## Question

A chlorine plasma etches an aluminium film. 10 optical emission channels are monitored, all on lines of the etch product. In the model, the mean of every channel falls by the same amount $a$ when the film clears. Each channel has noise variance $s^2$, and every pair of channels has noise correlation $c=$ 0.5. The ratio $r=a/s$ is assumed to be 2. The noise covariance is the same before and after the end point.

The channels are combined linearly with the weights that give the largest signal-to-noise ratio (SNR). Predict the sign and size of the change in SNR, first by reasoning and then by calculation, when

- **A.** $c$ rises to 0.8;
- **B.** the number of channels rises to 20, the new ones having the same $a$, $s$ and $c$;
- **C.** one product line is replaced by a line of argon, a process gas, whose mean is assumed to stay constant at the end point;
- **D.** half of the product lines are replaced by etchant lines, whose means rise by $a$;
- **E.** $c$ rises to 0.8 after change D has been made.

All quantities not mentioned in a change keep their values, including the noise variance and pairwise correlation of replaced channels.

## Solution

### The result to be used

Let $d_i$ be the mean of channel $i$ after the end point minus its mean before, so that a product line has $d_i=-a$. For weights $w_i$, collected in the vector $w$,

$$\mathrm{SNR}^2=\frac{(w^{T}d)^2}{w^{T}Cw},\qquad C_{ii}=s^2,\quad C_{ij}=cs^2\ (i\neq j).$$

For $0\le c<1$ the matrix $C$ is positive definite. The Cauchy–Schwarz inequality then gives $(w^Td)^2\le (w^TCw)(d^TC^{-1}d)$, with equality for $w\propto C^{-1}d$. The largest value is therefore $\mathrm{SNR}^2=d^TC^{-1}d$.

A vector with equal components is an eigenvector of $C$ with eigenvalue $s^2[1+(M-1)c]$. Every vector whose components sum to zero has eigenvalue $s^2(1-c)$. Splitting $d$ into its mean $\bar d$ and the deviations from it gives

$$\mathrm{SNR}^2=\frac{M\bar d^{\,2}}{s^2[1+(M-1)c]}+\frac{\sum_i(d_i-\bar d)^2}{s^2(1-c)}.$$

With $\sum_i(d_i-\bar d)^2=\sum_i d_i^2-M\bar d^{\,2}$ this becomes

$$\mathrm{SNR}^2=\frac{1}{s^2(1-c)}\left[\sum_i d_i^2-\frac{c\,(\sum_i d_i)^2}{1+(M-1)c}\right].$$

The split form shows the two roles of correlation: it raises the noise against which a common change is read, and lowers the noise against which differences are read.

### Prediction by reasoning

**Reference state.** All $d_i$ are equal, so only the common term is present: $\mathrm{SNR}^2=Mr^2/[1+(M-1)c]$.

**A: decrease.** The signal is entirely common, and its noise grows with $c$.

**B: increase, with a ceiling.** Dividing numerator and denominator by $M$ gives $\mathrm{SNR}^2=r^2/[c+(1-c)/M]$. Additional channels average out the independent noise, but the shared noise remains. The SNR stays below $r/\sqrt c$ for any number of such channels.

**C: increase, although one signal is lost.** The argon line measures the shared noise without the end-point signal. Its optimal weight is $-c(M-1)$ times that of a product line, so it subtracts shared noise. The common strength $M\bar d^{\,2}$ falls from $Ma^2$ to $(M-1)^2a^2/M$, while the deviations gain $(M-1)a^2/M$. The net change is

$$\Delta(\mathrm{SNR}^2)=r^2\,\frac{Mc-1}{(1-c)[1+(M-1)c]}.$$

It is positive when $c>1/M$, which holds here.

**D: increase.** The changes now sum to zero. The total strength $\sum_i d_i^2=Ma^2$ is unchanged, but all of it moves to the low-noise differences. The SNR grows by the factor $\sqrt{[1+(M-1)c]/(1-c)}$.

**E: increase, opposite in sign to A.** The signal consists of differences alone, and their noise falls as $c$ rises.

### Calculation

The symbols $M$ and $c$ in each row take the values that apply after the change.

| State | $\mathrm{SNR}^2/r^2$ | SNR | Factor | Relative to |
|---|---|---|---|---|
| Reference | $\dfrac{M}{1+(M-1)c}$ | 2.70 | – | – |
| A | $\dfrac{M}{1+(M-1)c}$ | 2.21 | 0.819 | reference |
| B | $\dfrac{M}{1+(M-1)c}$ | 2.76 | 1.02 | reference |
| C | $\dfrac{(M-1)^2}{M[1+(M-1)c]}+\dfrac{M-1}{M(1-c)}$ | 3.62 | 1.34 | reference |
| D | $\dfrac{M}{1-c}$ | 8.94 | 3.32 | reference |
| E | $\dfrac{M}{1-c}$ | 14.1 | 1.58 | D |

The ceiling in B is an SNR of 2.83, which is 1.05 times the reference value.

The calculated signs agree with the reasoning. Replacing one product line by the argon line (C) raises the SNR more than adding 10 product lines (B). Of the changes made to the reference state, D gives the largest SNR. For $c>0$ and fixed $\sum_i d_i^2$, no other signature exceeds one whose changes sum to zero, because all its strength is then divided by the smaller eigenvalue.

The plot below shows the largest SNR against the noise correlation $c$ for three sets of channels, with $M=$ 10 and $r=$ 2 held fixed. As $c$ rises, the SNR falls for product lines only but grows when half of them are replaced by etchant lines, which is the opposite behaviour of A and E. The curve with one argon line starts slightly below that for product lines only and lies above it once $c>1/M$.

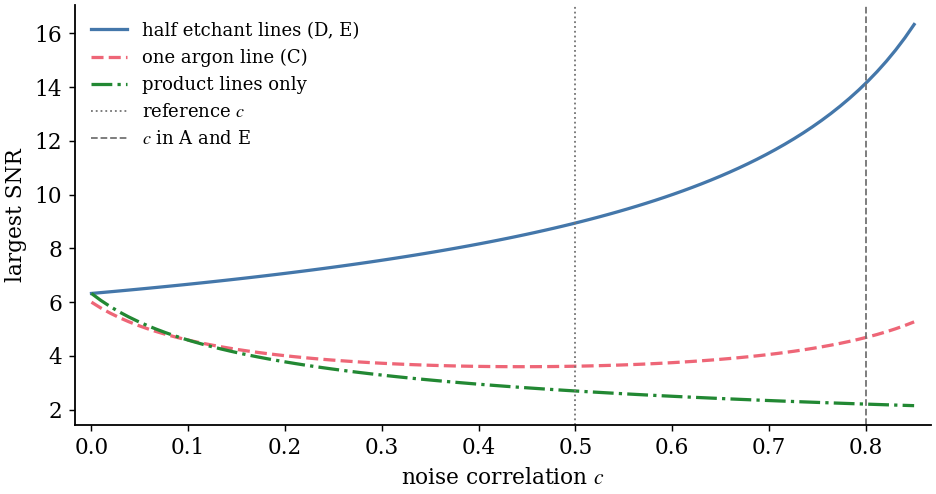

